\section*{Two ways to write one coupled-wave scattering matrix}

\subsection*{1. Premises and radial equation}

An electron collides elastically with a fixed atom of spin $1/2$. The forces conserve the total angular momentum $J\ge 1$ and parity. Nuclear spin is left out. The two spins form a singlet or a triplet. For given $J$, the singlet has $L=J$, and the triplet has $L=J-1,\,J,\,J+1$. Parity alternates with $L$, so the triplet waves
\begin{equation}
L_-=J-1,\qquad L_+=J+1
\end{equation}
couple to each other and to no wave with $L=J$. For $J=1$ they are ${}^3S_1$ and ${}^3D_1$.

Let $E=\hbar^2k^2/2m$ with $k>0$. The two radial functions form a column $u(r)$ obeying
\begin{equation}
u''=\left[\frac{\mathsf L(\mathsf L+1)}{r^2}+\frac{2m}{\hbar^2}V(r)-k^2\right]u,\qquad \mathsf L=\mathrm{diag}(L_-,L_+).
\end{equation}
The $2\times2$ matrix $V$ is real, symmetric, independent of energy and piecewise continuous. It vanishes for $r<r_0$ and for $r>R$, with $0<r_0<R$. This is the meaning of ``short range'' here.

The free solutions are built from spherical Bessel functions:
\begin{equation}
f_L=kr\,j_L(kr)\to\sin\left(kr-\tfrac{L\pi}{2}\right),\qquad
g_L=-kr\,y_L(kr)\to\cos\left(kr-\tfrac{L\pi}{2}\right).
\end{equation}
Let $f$ and $g$ be the diagonal matrices with these entries. Since the Wronskian of two free solutions is constant, the asymptotic forms give $fg'-f'g=-k$, with primes denoting $d/dr$.

\subsection*{2. The scattering matrix is symmetric and unitary}

Outside the forces, write the two independent regular solutions as the columns of
\begin{equation}
\psi=f+gK .
\end{equation}
This normalisation is possible when the matrix $A$ of Section 5 is invertible, which is a premise. The equation and its regular solutions are real, hence $K$ is real. Since $V$ is symmetric,
\begin{equation}
\frac{d}{dr}\left(\psi^T\psi'-\psi'^T\psi\right)=\psi^T\psi''-\psi''^T\psi=0 .
\end{equation}
For $r<r_0$ each regular solution is $f$ times a constant column, so the bracket is zero there and therefore everywhere. Outside $R$ it equals $-kK+kK^T$. Thus $K=K^T$.

Splitting sine and cosine into exponentials, with $\theta=kr-\mathsf L\pi/2$, gives
\begin{equation}
\psi\to\frac{1}{2i}\left[e^{i\theta}(1+iK)-e^{-i\theta}(1-iK)\right].
\end{equation}
The eigenvalues of $K$ are real, so $1-iK$ is invertible. Normalising the incoming part to unity defines
\begin{equation}
S=(1+iK)(1-iK)^{-1}.
\end{equation}
All factors are functions of one real symmetric matrix and commute. Hence $S=S^T$ and $S^\dagger S=1$.

\subsection*{3. Two sets of three real parameters}

\textbf{Blatt--Biedenharn: eigenphases and a mixing angle.} Write $S=X+iY$ with $X,Y$ real and symmetric. Unitarity reads
\begin{equation}
(X-iY)(X+iY)=X^2+Y^2+i(XY-YX)=1 .
\end{equation}
The imaginary part shows that $X$ and $Y$ commute, so one real rotation diagonalises both. The eigenvalues of $S$ have modulus one. Therefore
\begin{equation}
S=U^T\begin{pmatrix}e^{2i\delta_-}&0\\0&e^{2i\delta_+}\end{pmatrix}U,\qquad
U=\begin{pmatrix}\cos\epsilon&\sin\epsilon\\-\sin\epsilon&\cos\epsilon\end{pmatrix}.
\end{equation}

\textbf{Stapp: bar phases.} The columns and rows of $S$ have unit length, so $|S_{--}|=|S_{++}|=c$ and $|S_{-+}|=s$ with $c^2+s^2=1$. Write
\begin{equation}
S_{--}=c\,e^{2i\bar\delta_-},\qquad S_{++}=c\,e^{2i\bar\delta_+},\qquad S_{-+}=i s\,e^{i\gamma}.
\end{equation}
Orthogonality of the columns, $S_{--}^*S_{-+}+S_{-+}^*S_{++}=0$, gives for $cs\neq0$
\begin{equation}
e^{i(\gamma-2\bar\delta_-)}=e^{i(2\bar\delta_+-\gamma)}\quad\Rightarrow\quad \gamma=\bar\delta_-+\bar\delta_+\ (\mathrm{mod}\ \pi).
\end{equation}
A remaining sign is absorbed in $s$. If $s=0$, $\gamma$ is irrelevant; if $c=0$, the bar phases can be chosen to satisfy the same relation. With $c=\cos2\bar\epsilon\ge0$ and $s=\sin2\bar\epsilon$,
\begin{equation}
S=\begin{pmatrix}
\cos2\bar\epsilon\,e^{2i\bar\delta_-}& i\sin2\bar\epsilon\,e^{i(\bar\delta_-+\bar\delta_+)}\\
i\sin2\bar\epsilon\,e^{i(\bar\delta_-+\bar\delta_+)}&\cos2\bar\epsilon\,e^{2i\bar\delta_+}
\end{pmatrix}.
\end{equation}

\subsection*{4. Conversion between the sets}

Define $\Delta=\delta_--\delta_+$ and $\bar\Delta=\bar\delta_--\bar\delta_+$. The determinants of the two forms are $e^{2i(\delta_-+\delta_+)}$ and $e^{2i(\bar\delta_-+\bar\delta_+)}$. The sums thus agree modulo $\pi$. Adding $\pi$ to $\bar\delta_-$ and reversing the sign of $\bar\epsilon$ leaves $S$ unchanged, so the branch can be chosen with
\begin{equation}
\bar\delta_-+\bar\delta_+=\delta_-+\delta_+\equiv\Sigma .
\end{equation}
Multiplying out the Blatt--Biedenharn form gives
\begin{align}
S_{-+}&=\tfrac12\sin2\epsilon\left(e^{2i\delta_-}-e^{2i\delta_+}\right)
=i\,e^{i\Sigma}\sin2\epsilon\,\sin\Delta,\\
e^{-i\Sigma}S_{--}&=\cos^2\epsilon\,e^{i\Delta}+\sin^2\epsilon\,e^{-i\Delta}
=\cos\Delta+i\cos2\epsilon\,\sin\Delta .
\end{align}
In the Stapp form the same quantities are $i\,e^{i\Sigma}\sin2\bar\epsilon$ and $\cos2\bar\epsilon\,e^{i\bar\Delta}$. Comparison yields
\begin{align}
\sin2\bar\epsilon&=\sin2\epsilon\,\sin\Delta,\\
\cos2\bar\epsilon\,\sin\bar\Delta&=\cos2\epsilon\,\sin\Delta,\\
\cos2\bar\epsilon\,\cos\bar\Delta&=\cos\Delta .
\end{align}
Where the denominators below are nonzero and the tangents finite, division gives
\begin{equation}
\sin(\delta_--\delta_+)=\frac{\sin2\bar\epsilon}{\sin2\epsilon},\qquad
\sin(\bar\delta_--\bar\delta_+)=\frac{\tan2\bar\epsilon}{\tan2\epsilon}.
\end{equation}
The cosine relation fixes the quadrant of $\bar\Delta$. Where $\cos\Delta\neq0$, it also gives $\tan\bar\Delta=\cos2\epsilon\tan\Delta$.

\subsection*{5. Why the waves switch on with different powers of $k$}

The Bessel series give
\begin{equation}
f_L=k^{L+1}\varphi_L(k^2,r),\qquad g_L=k^{-L}\chi_L(k^2,r),
\end{equation}
where $\varphi_L$ and $\chi_L$ are entire functions of $k^2$ for $r>0$. For the corresponding diagonal matrices, the Wronskian becomes $\varphi\chi'-\varphi'\chi=-1$.

Start a regular solution matrix $W$ with $W=\varphi$ for $r\le r_0$. Its starting data are entire in $k^2$, and the radial equation is linear in $k^2$. By Poincar\'e's theorem on parameter dependence, $W(R)$ and $W'(R)$ are entire in $k^2$. Outside, $W=\varphi A+\chi B$. The Wronskian relation gives, at $r=R$,
\begin{equation}
A=\chi W'-\chi'W,\qquad B=\varphi'W-\varphi W'.
\end{equation}
Hence $A$ and $B$ are entire in $k^2$. Assume $\det A(0)\ne0$. Then $M=BA^{-1}$ is analytic at $k^2=0$. Comparing $\varphi+\chi M$ with $f+gK$ gives
\begin{equation}
K=k^{\mathsf L}Mk^{\mathsf L+1},\qquad K_{ab}=k^{L_a+L_b+1}M_{ab}(k^2).
\end{equation}
Let $m_{ab}=M_{ab}(0)$, and assume that $m_{--}$, $m_{-+}$ and $m_{++}$ are nonzero. Then, as $k\to0$,
\begin{equation}
K_{--}\simeq m_{--}k^{2J-1},\quad K_{-+}\simeq m_{-+}k^{2J+1},\quad K_{++}\simeq m_{++}k^{2J+3}.
\end{equation}

The matrices $K$ and $S$ share eigenvectors. An eigenvalue $t$ of $K$ gives $(1+it)/(1-it)=e^{2i\delta}$, so $t=\tan\delta$. The eigenvectors $(\cos\epsilon,\sin\epsilon)$ and $(-\sin\epsilon,\cos\epsilon)$ then give
\begin{align}
\tan2\epsilon&=\frac{2K_{-+}}{K_{--}-K_{++}},\\
\tan\delta_-&=K_{--}+K_{-+}\tan\epsilon,\qquad
\tan\delta_+=K_{++}-K_{-+}\tan\epsilon .
\end{align}
Choose the branches on which all angles vanish at threshold. It follows that
\begin{align}
\epsilon&\simeq\frac{m_{-+}}{m_{--}}k^2,\qquad \delta_-\simeq m_{--}k^{2J-1},\\
\delta_+&=\left(m_{++}-\frac{m_{-+}^2}{m_{--}}\right)k^{2J+3}+o(k^{2J+3}).
\end{align}
From $\sin2\bar\epsilon=\sin2\epsilon\sin\Delta$,
\begin{equation}
\bar\epsilon\simeq\epsilon\Delta\simeq m_{-+}k^{2J+1}.
\end{equation}
For the bar phases, use $\tan\Delta-\tan\bar\Delta=2\sin^2\epsilon\tan\Delta$. At small angles this gives
\begin{equation}
\tfrac12(\Delta-\bar\Delta)\simeq\epsilon^2\Delta\simeq\frac{m_{-+}^2}{m_{--}}k^{2J+3}.
\end{equation}
The equality of the sums implies $\bar\delta_\pm=\delta_\pm\pm\frac12(\Delta-\bar\Delta)$. Therefore
\begin{equation}
\bar\delta_-\simeq m_{--}k^{2J-1},\qquad
\bar\delta_+\simeq m_{++}k^{2J+3}.
\end{equation}
Near threshold, the mixing angle $\epsilon$ is approximately the ratio $K_{-+}/K_{--}$ and starts as $k^2$. The bar angle $\bar\epsilon$ follows the off-diagonal element itself and starts as $k^{2J+1}$.

\subsection*{6. Numerical illustration: a two-channel model}

Take an abstract model with two coupled channels, $L_-=0$ and $L_+=2$, for a particle of the electron's mass $m$ at 0.1 eV. The scatterer is fixed and has no internal excitations. The interaction is a shell of assumed radius $R=$ 0.5 nm:
\begin{equation}
\frac{2m}{\hbar^2}V(r)=\frac{\Gamma}{R}\,\delta(r-R),\qquad
\Gamma=\begin{pmatrix}\Gamma_{--}&\Gamma_{-+}\\\Gamma_{-+}&\Gamma_{++}\end{pmatrix}.
\end{equation}
The assumed dimensionless strengths are $\Gamma_{--}=$ 2, $\Gamma_{-+}=$ 1 and $\Gamma_{++}=$ 1. They are not derived from the forces of any atom, and the results belong to this model.

Integrating the radial equation across the shell leaves $W$ continuous and makes $W'$ jump by $\Gamma W/R$. The matrix $\Gamma/R$ is symmetric and independent of energy, so the symmetry and analyticity arguments above remain valid with values taken just outside the shell. There $W=\varphi$ and $W'=\varphi'+\Gamma\varphi/R$, hence
\begin{equation}
A=1+\frac{\chi\Gamma\varphi}{R},\qquad B=-\frac{\varphi\Gamma\varphi}{R}.
\end{equation}
Restoring the powers of $k$ and setting $x=kR$ gives
\begin{equation}
K=-\frac1x f\Gamma f\left(1+\frac1x g\Gamma f\right)^{-1},
\end{equation}
with the free functions evaluated at $r=R$:
\begin{align}
f_0&=\sin x, & f_2&=\left(\frac{3}{x^2}-1\right)\sin x-\frac{3\cos x}{x},\\
g_0&=\cos x, & g_2&=\left(\frac{3}{x^2}-1\right)\cos x+\frac{3\sin x}{x}.
\end{align}

The wave number is $k=\sqrt{2mE}/\hbar=$ 1.62 nm$^{-1}$, and $x=$ 0.810. The matrix elements are $K_{--}=$ −0.556, $K_{-+}=$ −0.0117 and $10^3K_{++}=$ −0.884.

The formulas of Section 5 give the eigenphases and $\epsilon$. Those of Section 4 convert them, with $\cos\Delta>0$ selecting the principal arcsine for $\bar\Delta$. All angles are in degrees:

\begin{center}
\begin{tabular}{lccc}
\hline
Set & lower-wave phase & upper-wave phase & mixing angle\\
\hline
Blatt--Biedenharn & −29.1 & −0.0365 & 1.21\\
Stapp & −29.1 & −0.0473 & −0.587\\
\hline
\end{tabular}
\end{center}

The upper-wave phases have the ratio $\bar\delta_+/\delta_+=$ 1.30, so a table of phases must name its parametrisation. The probability of passing from the incoming $S$ wave to the outgoing $D$ wave is
\begin{equation}
|S_{-+}|^2=\sin^22\bar\epsilon=\sin^22\epsilon\,\sin^2(\delta_--\delta_+),
\end{equation}
which equals 0.0419\,\% in this model. Both parameter sets give this same probability.

The plot below shows the two mixing angles of this model against energy, with the shell radius fixed at 0.5 nm and the strengths $\Gamma_{ab}$ unchanged; $\bar\epsilon$ is negative and is drawn with its sign reversed. Towards threshold both curves become straight lines on the logarithmic axes, $\epsilon\propto k^2\propto E$ and $-\bar\epsilon\propto k^3\propto E^{3/2}$, so the two angles separate more and more as the energy falls.

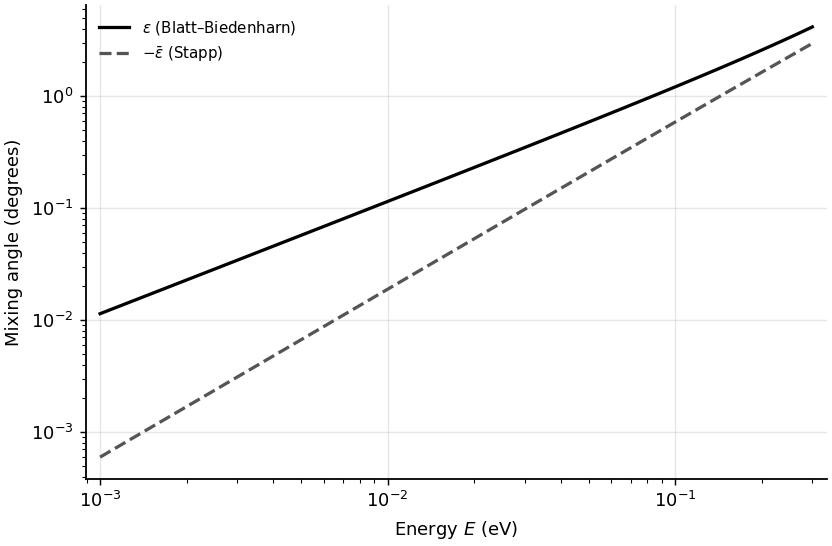

